# Through-focus contrast of a weak phase defect: etch error from a focus series

## Problem

A transparent plate, a model of an etched quartz mask, has the periodic etch depth

$$d(x)=d_0-h\cos\theta,\qquad \theta=2\pi f x .$$

The period $1/f$ = 2 µm and the origin of $x$ are known. The error amplitude $h$ is unknown; $h>0$ means that the plate is under-etched at $x=0$. The plate has an assumed refractive index $n$ = 1.56 with an assumed standard uncertainty $\sigma_n$ = 0.01. All depths below are therefore those of the model.

The plate is lit at normal incidence by a coherent plane wave of wavelength $\lambda$ = 193 nm and imaged with numerical aperture NA = 0.15. All lengths and the aperture are referred to the mask side. The imaged plane lies a distance $z=s-s_0$ downstream of the mask. Here $s$ is the reading of the focus stage, and $s_0$ is the unknown reading at true focus, with $|s_0|$ below 5 µm.

Each image $I(x)$ is reduced to its signed modulation

$$m=\frac{2\langle I\cos\theta\rangle}{\langle I\rangle},$$

where the brackets average over one period. The readings below are made for the exercise. Their errors are independent and Gaussian, with standard deviation $\sigma$ = 0.002.

| $s_j$ (µm) | $m_j$ |
|---|---|
| -15 | −0.063 |
| -10 | −0.105 |
| -5 | −0.096 |
| 0 | −0.028 |
| 5 | 0.049 |
| 10 | 0.106 |
| 15 | 0.099 |

**Find** the phase amplitude, the focus position $s_0$ and the depth amplitude $h$, with their uncertainties.

## Premises

- The field is scalar, $U(x,z)\,e^{i(kz-\omega t)}$, with $k=2\pi/\lambda$. The surrounding medium has index 1.
- The mask is thin: it multiplies the incident field by a phase factor set by the local optical path.
- Propagation is paraxial: $2ik\,\partial_zU+\partial_x^2U=0$.
- The pupil is free of aberrations and passes spatial frequencies $|\nu|<\mathrm{NA}/\lambda$.

## Forward model

Etching to depth $d$ changes the optical path by $-(n-1)d$. Up to a constant phase, the field behind the mask is

$$U(x,0)=e^{ia\cos\theta},\qquad a=\frac{2\pi(n-1)h}{\lambda}. \tag{1}$$

The Jacobi–Anger expansion splits it into diffraction orders, with Bessel functions $J_q$:

$$e^{ia\cos\theta}=\sum_{q=-\infty}^{\infty} i^qJ_q(a)\,e^{iq\theta}.$$

The aperture lies between $\lambda f$ = 0.0965 and $2\lambda f$ = 0.193. The pupil thus passes the orders $0,\pm1$ and blocks the rest.

By the paraxial equation, a component of frequency $\nu$ gains the factor $e^{-i\pi\lambda z\nu^2}$. Relative to the zeroth order, both first orders gain the factor $e^{-i\chi}$, with

$$\chi=\kappa z,\qquad \kappa=\pi\lambda f^2 .$$

With $J_{-1}=-J_1$, the image field and intensity are

$$U=J_0+2iJ_1e^{-i\chi}\cos\theta,$$

$$I=J_0^2+2J_1^2+4J_0J_1\sin\chi\,\cos\theta+2J_1^2\cos2\theta .$$

Project on $\cos\theta$ and expand in $a$:

$$m=\frac{4J_0J_1}{J_0^2+2J_1^2}\,\sin\chi=2a\left[1-\tfrac38a^2+O(a^4)\right]\sin\chi . \tag{2}$$

For a weak defect, $|a|\ll1$,

$$\boxed{m=2a\sin(\pi\lambda zf^2)} \tag{3}$$

Since $J_q=O(a^{|q|})$, this linear term is the same for any $\mathrm{NA}>\lambda f$. The magnitude of the modulation is $2|a|\,|\sin(\pi\lambda zf^2)|$.

- At focus the diffracted wave is in quadrature with the zeroth order, and $m=0$.
- The modulation changes sign through focus.
- Its magnitude first peaks at $|\chi|=\pi/2$, that is at a defocus $z_m=1/(2\lambda f^2)$.

Here $\kappa$ = 0.1516 rad/µm and $z_m$ = 10.4 µm.

## Inversion

Put $\psi=\kappa s_0$. Equation (3) becomes linear in two new parameters:

$$m_j=A\sin\kappa s_j+B\cos\kappa s_j,\qquad A=2a\cos\psi,\quad B=-2a\sin\psi .$$

The stage positions are symmetric about zero, so $\sum_j\sin\kappa s_j\cos\kappa s_j=0$. The least-squares normal equations decouple:

$$A=\frac1S\sum_j m_j\sin\kappa s_j,\qquad B=\frac1C\sum_j m_j\cos\kappa s_j, \tag{4}$$

with $S=\sum_j\sin^2\kappa s_j$ = 4.103 and $C=\sum_j\cos^2\kappa s_j$ = 2.897. The data give $A$ = 0.1058 and $B$ = -0.0295.

The pairs $(a,\psi)$ and $(-a,\psi+\pi)$ produce the same readings. The stated bound on $|s_0|$ is smaller than $z_m$, so $|\psi|<\pi/2$ and $a$ has the sign of $A$. With $A>0$,

$$a=\tfrac12\sqrt{A^2+B^2},\qquad \psi=-\arctan\frac BA,\qquad s_0=\frac\psi\kappa,\qquad h=\frac{a\lambda}{2\pi(n-1)} .$$

Hence $a$ = 0.0549 rad and $\psi$ = 0.272 rad. The plate is under-etched at $x=0$.

**Residuals.** Seven readings and two linear parameters leave 5 degrees of freedom. The sum $Q$ of squared residuals, divided by $\sigma^2$, then follows a chi-squared distribution of mean 5 and standard deviation $\sqrt{10}$. The fit gives $Q/\sigma^2$ = 5.6, within one standard deviation of the mean.

The readings $m_j$ are compared with the fitted curve $m=2a\sin\kappa(s-s_0)$, plotted against the stage reading $s$ for $a$ = 0.0549 rad and $s_0$ = 1.79 µm. The curve changes sign at true focus and reaches its extremes $\pm2a$ at a distance $z_m$ = 10.4 µm on either side. The readings follow it through the zero crossing and past both extremes.

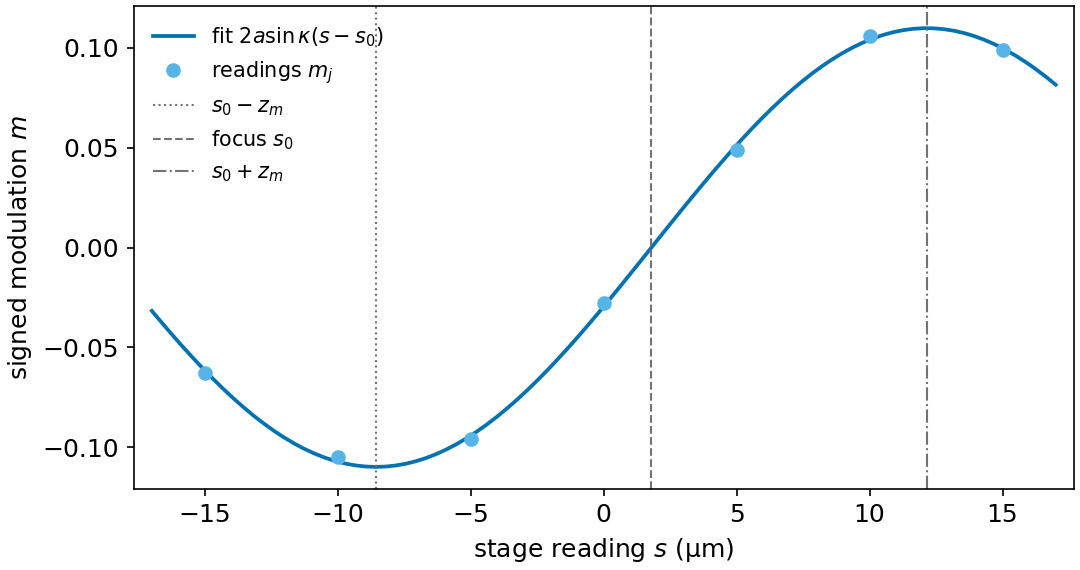

## Propagation of random errors

Equations (4) are linear in the readings. Independent errors give

$$\operatorname{var}A=\frac{\sigma^2}{S},\qquad \operatorname{var}B=\frac{\sigma^2}{C},\qquad \operatorname{cov}(A,B)=0,$$

the last because the cross sum vanishes. Differentiate the definitions of $A$ and $B$ and solve:

$$\delta a=\tfrac12(\cos\psi\,\delta A-\sin\psi\,\delta B),\qquad \delta\psi=-\frac{\sin\psi\,\delta A+\cos\psi\,\delta B}{2a}. \tag{5}$$

To first order in the errors,

$$\sigma_a=\frac\sigma2\sqrt{\frac{\cos^2\psi}{S}+\frac{\sin^2\psi}{C}},\qquad \sigma_{s_0}=\frac{\sigma}{2a\kappa}\sqrt{\frac{\sin^2\psi}{S}+\frac{\cos^2\psi}{C}} .$$

So $\sigma_a$ is independent of the strength of the defect, while the focus uncertainty grows as $1/a$ for weaker defects.

The index enters through (1). Its error is taken to be independent of the readings:

$$\left(\frac{\sigma_h}{h}\right)^2=\left(\frac{\sigma_a}{a}\right)^2+\left(\frac{\sigma_n}{n-1}\right)^2 .$$

The readings contribute 0.91 % and the index 1.8 %, for a total of 2.0 %. The index term is the larger, and further images do not reduce it.

| Quantity | Estimate | Standard uncertainty |
|---|---|---|
| Phase amplitude $a$ (rad) | 0.0549 | 0.0005 |
| Peak-to-valley phase error $2a$ (degrees) | 6.29 | 0.06 |
| Focus position $s_0$ (µm) | 1.79 | 0.07 |
| Depth amplitude $h$ (nm) | 3.01 | 0.06 |

**Best single plane.** With $s_0$ taken as known, one image gives $a=m/(2\sin\chi)$. Errors in the reading and in the adopted $s_0$ produce

$$\delta a=\frac{\delta m}{2\sin\chi}+a\kappa\cot\chi\;\delta s_0 .$$

Both coefficients diverge at focus. At $z=z_m$ the first takes its smallest magnitude, $1/2$, and the second vanishes.

## Systematic errors

**Finite phase.** By (2), a fit of (3) returns $a(1-3a^2/8)$ to this order. The relative bias is −0.11 %, smaller in magnitude than $\sigma_a/a$.

**Wrong defocus scale.** Let the true phase difference be $(1+\epsilon)\chi_j$, where $\chi_j=\kappa(s_j-s_0)$. To first order the readings shift by $\delta m_j=2a\epsilon\chi_j\cos\chi_j$. Insert this in (4) and (5):

$$\frac{\delta a}{a}=g\epsilon,\qquad g=\sum_j\chi_j\cos\chi_j\left(\frac{\cos\psi\,\sin\kappa s_j}{S}-\frac{\sin\psi\,\cos\kappa s_j}{C}\right).$$

For this series $g$ = −0.266.

The paraxial premise is an error of this kind. The scalar Helmholtz equation gives the phase difference $kz\left(1-\sqrt{1-\lambda^2f^2}\right)$, so

$$\epsilon=\frac{2}{1+\sqrt{1-\lambda^2f^2}}-1 .$$

This is 0.23 %. It biases $a$ by −0.062 %, again smaller in magnitude than $\sigma_a/a$.

**Amplitude modulation.** Drop the premise of a pure phase mask and let the transmission be proportional to $e^{(ia-b)\cos\theta}$, with $|b|\ll1$. To first order, $U=1+(ia-b)e^{-i\chi}\cos\theta$. For $a>0$,

$$m=2a\sin\chi-2b\cos\chi=2\sqrt{a^2+b^2}\,\sin\!\left(\chi-\arctan\frac ba\right).$$

This is again a sinusoid in $s$ with wavenumber $\kappa$. The fit returns $\sqrt{a^2+b^2}$ in place of $a$, and $s_0+\kappa^{-1}\arctan(b/a)$ in place of $s_0$. The residuals cannot reveal $b$: the series fixes the two numbers $A$ and $B$, and there are now three unknowns.

For example, $s_0=0$ with $a=A/2$ = 0.0529 and $b=-B/2$ = 0.0147 fits the readings equally well. The inferred depth is then lower by the fraction $1-\cos\psi$ = 3.7 %, which exceeds $\sigma_h/h$. The tabulated depth therefore rests on the premise $b=0$. An independent measurement of $s_0$ replaces that premise and lets $A$ and $B$ determine both $a$ and $b$.